**On the premises.** A precursor of mole fraction $x$ travels through a carrier gas of molar density $C$ and velocity $\mathbf u$, with diffusivity $D>0$. Five premises are used.

- The flow is steady and $\nabla\cdot(C\mathbf u)=0$.
- The precursor is dilute, so $C$, $\mathbf u$ and $D$ do not depend on $x$.
- It does not react in the gas, and thermal diffusion is left out.
- The wafer and the absorbing walls consume every molecule that arrives, so $x=0$ there.
- The fields are regular enough for the divergence theorem.

The molar flux is
$$\mathbf N=C\mathbf u\,x-CD\nabla x,\qquad \nabla\cdot\mathbf N=0 .$$
The normal $\mathbf n$ points out of the gas, and $u_n=\mathbf n\cdot\mathbf u$, $N_n=\mathbf n\cdot\mathbf N$. The remaining boundary conditions are:

- inlet: $-N_n=j$, the prescribed injected flux, with $u_n\le 0$;
- inert walls: $N_n=0$;
- outlet: $\partial x/\partial n=0$, with $u_n\ge 0$;
- all solid surfaces: $u_n=0$.

The wafer uptake is $W=\int_{\rm wafer}N_n\,dA$.

**On "multiply by the adjoint and integrate".** For any smooth $\phi$, the product rule gives
$$\nabla\cdot(\phi\mathbf N+xCD\nabla\phi)=\phi\nabla\cdot\mathbf N+\mathbf N\cdot\nabla\phi+CD\nabla x\cdot\nabla\phi+x\nabla\cdot(CD\nabla\phi).$$
Insert $\mathbf N$ in the second term. Its diffusive part cancels the third term, which leaves
$$\nabla\cdot(\phi\mathbf N+xCD\nabla\phi)=\phi\nabla\cdot\mathbf N+x\left[C\mathbf u\cdot\nabla\phi+\nabla\cdot(CD\nabla\phi)\right].$$
The first term on the right vanishes by conservation of the precursor. The bracket vanishes if
$$C\mathbf u\cdot\nabla\phi+\nabla\cdot(CD\nabla\phi)=0 .$$
The divergence theorem then turns the volume statement into a surface statement:
$$\oint\left(\phi N_n+xCD\,\frac{\partial\phi}{\partial n}\right)dA=0 .$$

**On the choice of boundary conditions.** Away from the wafer, each condition on $\phi$ removes what is unknown on its surface; on the wafer it keeps the wanted uptake.

- Wafer: $x=0$ removes the second term, and $\phi=1$ turns the first into $W$.
- Absorbing walls: $x=0$ and $\phi=0$ remove both terms.
- Inert walls: $N_n=0$ and $\partial\phi/\partial n=0$ remove both terms.
- Inlet: $\partial\phi/\partial n=0$ removes the unknown $x$ and leaves $-\int j\phi\,dA$.
- Outlet: $N_n=Cu_nx$, so the integrand is $Cx(u_n\phi+D\,\partial\phi/\partial n)$. It vanishes for every $x$ if $u_n\phi+D\,\partial\phi/\partial n=0$.

The sum of the five contributions is $W-\int_{\rm inlet}j\phi\,dA=0$, hence
$$\boxed{W=\int_{\rm inlet}j\,\phi\,dA .}$$

**On "injected flux".** Here $j$ is convection plus diffusion through the inlet face, that is, the metered molar supply per area. If the inlet mole fraction $x_{\rm in}$ is prescribed instead, $N_n$ is the unknown there. One then sets $\phi=0$ at the inlet, and the surface statement gives $W=-\int_{\rm inlet}CDx_{\rm in}\,(\partial\phi/\partial n)\,dA$.

**On the outlet term $u_n\phi$.** Suppose it were dropped, in a reactor without absorbing walls. Then $\phi=1$ would satisfy the equation and all conditions, and the formula would claim that the wafer takes up the whole feed, whatever leaves through the outlet. The term $u_n\phi$ accounts for that loss.

**On uniqueness.** Let $\delta$ be the difference of two solutions $\phi$. Multiply its equation by $\delta$, integrate, and use $\nabla\cdot(C\mathbf u)=0$:
$$\int CD|\nabla\delta|^2dV=\oint\left(\tfrac12Cu_n\delta^2+CD\,\delta\,\frac{\partial\delta}{\partial n}\right)dA=\tfrac12\int_{\rm inlet}Cu_n\delta^2dA-\tfrac12\int_{\rm outlet}Cu_n\delta^2dA .$$
The left side is not negative and the right side is not positive. Both are therefore zero, $\delta$ is constant in the connected gas volume, and $\delta=0$ on the wafer makes it zero everywhere.

**On the word "map".** Let zone $k$ inject the molar flow $F_k$ evenly over its area $A_k$. Then
$$W=\sum_k\bar\phi_kF_k,\qquad \bar\phi_k=\frac1{A_k}\int_{A_k}\phi\,dA .$$
One solution $\phi$ serves all feed settings, because $\phi$ does not contain $j$. For the uptake of a single wafer ring $i$, set $\phi_i=1$ on that ring and $0$ on the rest of the wafer. The zone averages of $\phi_i$ form row $i$ of the matrix from feeds to rings. The jump at a ring edge inside the flat wafer does no harm: on a tube of radius $\delta_0$ around it, $x=O(\delta_0)$, $|\nabla\phi_i|=O(1/\delta_0)$ and the area is $O(\delta_0)$, so the tube's contribution vanishes with $\delta_0$.

**On a showerhead flow.** Take a model GaAs showerhead at height $H$ above a wafer of equal radius $R$, with the outlet at the rim $r=R$ and no absorbing walls. Let $C$ and $D$ be constant, and let carrier gas enter evenly at speed $V$. With $\zeta=z/H$, the form
$$u_z=-Vf(\zeta),\qquad u_r=\frac{Vr}{2H}f'(\zeta)$$
has zero divergence. Its azimuthal vorticity is $Vrf''/(2H^2)$. In creeping flow, which is assumed here, the vorticity equation reduces to $f''''=0$. No flow through the wafer gives $f(0)=0$, no tangential slip at either face gives $f'(0)=f'(1)=0$, and the feed speed gives $f(1)=1$. Hence $f=3\zeta^2-2\zeta^3$.

**On the scaled adjoint problem.** Put $t=(r/R)^2$, $P=VH/D$ and $\varepsilon=(H/R)^2$. The adjoint equation becomes
$$\phi_{\zeta\zeta}+4\varepsilon(t\phi_t)_t-Pf\phi_\zeta+Pf't\phi_t=0,$$
or, in conservative form,
$$\partial_\zeta(\phi_\zeta-Pf\phi)+\partial_t\left[t(4\varepsilon\phi_t+Pf'\phi)\right]=0 .$$
The outlet condition is $4\varepsilon\phi_t+Pf'\phi=0$ at $t=1$, so the square bracket vanishes at the rim. Multiply by a function $w$ with $w=0$ on the wafer and integrate by parts, using $\phi_\zeta=0$ at $\zeta=1$:
$$a(w,\phi)=\int_0^1\!\!\int_0^1\left[w_\zeta(\phi_\zeta-Pf\phi)+t\,w_t(4\varepsilon\phi_t+Pf'\phi)\right]dt\,d\zeta+P\int_0^1 w\phi\Big|_{\zeta=1}dt=0 .$$

**On solving it.** Approximate $\phi$ by $1+\sum c_{pq}\zeta^pt^q$ with $p=1,\dots,6$ and $q=0,\dots,4$, and demand $a(w,\phi)=0$ for each $w=\zeta^pt^q$ of the set. All integrals are over powers, and a linear system for $c_{pq}$ results. It has one solution, since integration by parts gives
$$a(w,w)=\int_0^1\!\!\int_0^1(w_\zeta^2+4\varepsilon t\,w_t^2)\,dt\,d\zeta+\frac P2\int_0^1w^2\Big|_{\zeta=1}dt+\frac P2\int_0^1f'w^2\Big|_{t=1}d\zeta>0$$
for every nonzero $w$ of the set. Equal steps in $t$ are equal areas. With the zone boundary at $t=b$, the averages over the centre and edge zones are therefore
$$\bar\phi_c=1+\sum c_{pq}\frac{b^q}{q+1},\qquad \bar\phi_e=1+\sum c_{pq}\frac{1-b^{q+1}}{(q+1)(1-b)} .$$

**On an independent check.** For an even feed $j$, the forward problem has a solution $x(\zeta)$ that does not depend on $r$ and so meets the outlet condition. It obeys $x''+Pfx'=0$, hence $x'\propto e^{-PF}$ with $F=\zeta^3-\zeta^4/2$ and $F(1)=1/2$. The wafer flux is $(CD/H)\,x'(0)$, and the injected flux is $(CD/H)\,[Px(1)+x'(1)]$. Their ratio must equal the inlet average of $\phi$:
$$b\bar\phi_c+(1-b)\bar\phi_e=\left[P\int_0^1e^{-PF(\zeta)}d\zeta+e^{-P/2}\right]^{-1}.$$

**On the numbers for centre and edge feeds.** The assumed model parameters are $H=$ 2 cm, $R=$ 5 cm, $V=$ 0.2 m/s and $D=$ 20 cm²/s, with the zone boundary at an assumed radius of 2.5 cm. They give $P=$ 2, $\varepsilon=$ 0.160 and $b=$ 0.250. The linear system yields

| Feed zone | Captured fraction $\bar\phi_k$ |
|---|---|
| centre | 0.801 |
| edge | 0.430 |

With one power fewer in each of $\zeta$ and $t$, the centre fraction changes by less than two thousandths of its value and the edge fraction by less than one thousandth. Their area average is 0.5225, and the forward formula gives 0.5225.

The plot below shows $\phi$ across the inlet face, $\zeta=1$, for the assumed speed $V$ and for a quarter of it, with $H=$ 2 cm, $R=$ 5 cm and $D=$ 20 cm²/s held fixed. At the assumed speed, the captured fraction falls from 0.89 for injection at the centre to 0.21 at the rim. The slower flow gives a higher captured fraction, and its loss is concentrated more towards the rim.

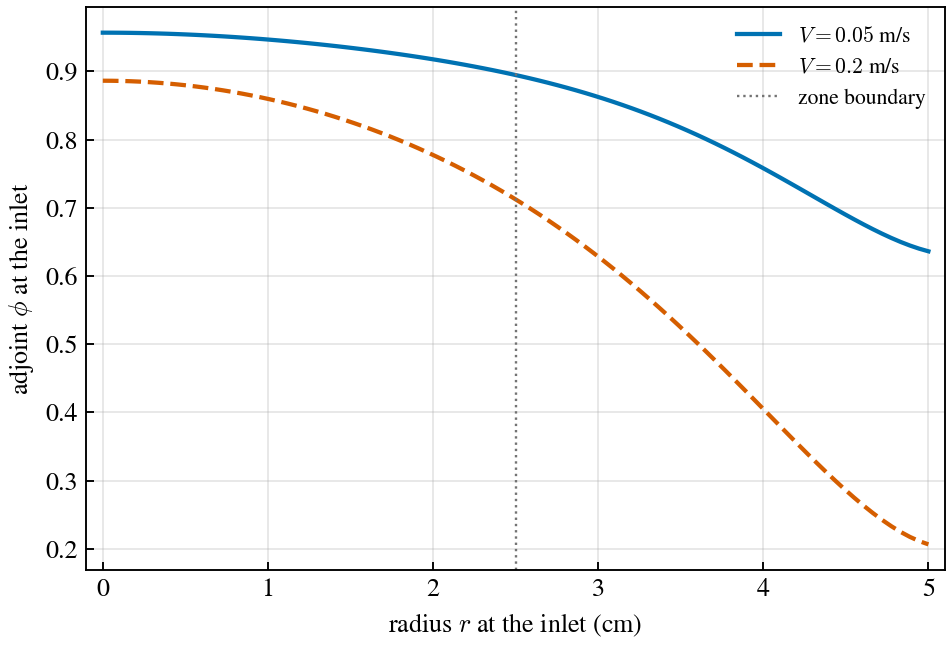

Let the centre feed supply 4 × 10⁻⁷ mol/s and the edge feed 6 × 10⁻⁷ mol/s of a precursor with one gallium atom per molecule. The uptake is
$$W=\bar\phi_cF_c+\bar\phi_eF_e ,$$
which is 5.78 × 10⁻⁷ mol/s, or 57.8 percent of the feed. If each captured gallium atom forms one GaAs formula unit, this is also the model's molar deposition rate of GaAs. Moving 10⁻⁷ mol/s from the edge feed to the centre feed, at unchanged carrier flow, raises it by $(\bar\phi_c-\bar\phi_e)\,\Delta F$, that is, by 3.71 × 10⁻⁸ mol/s.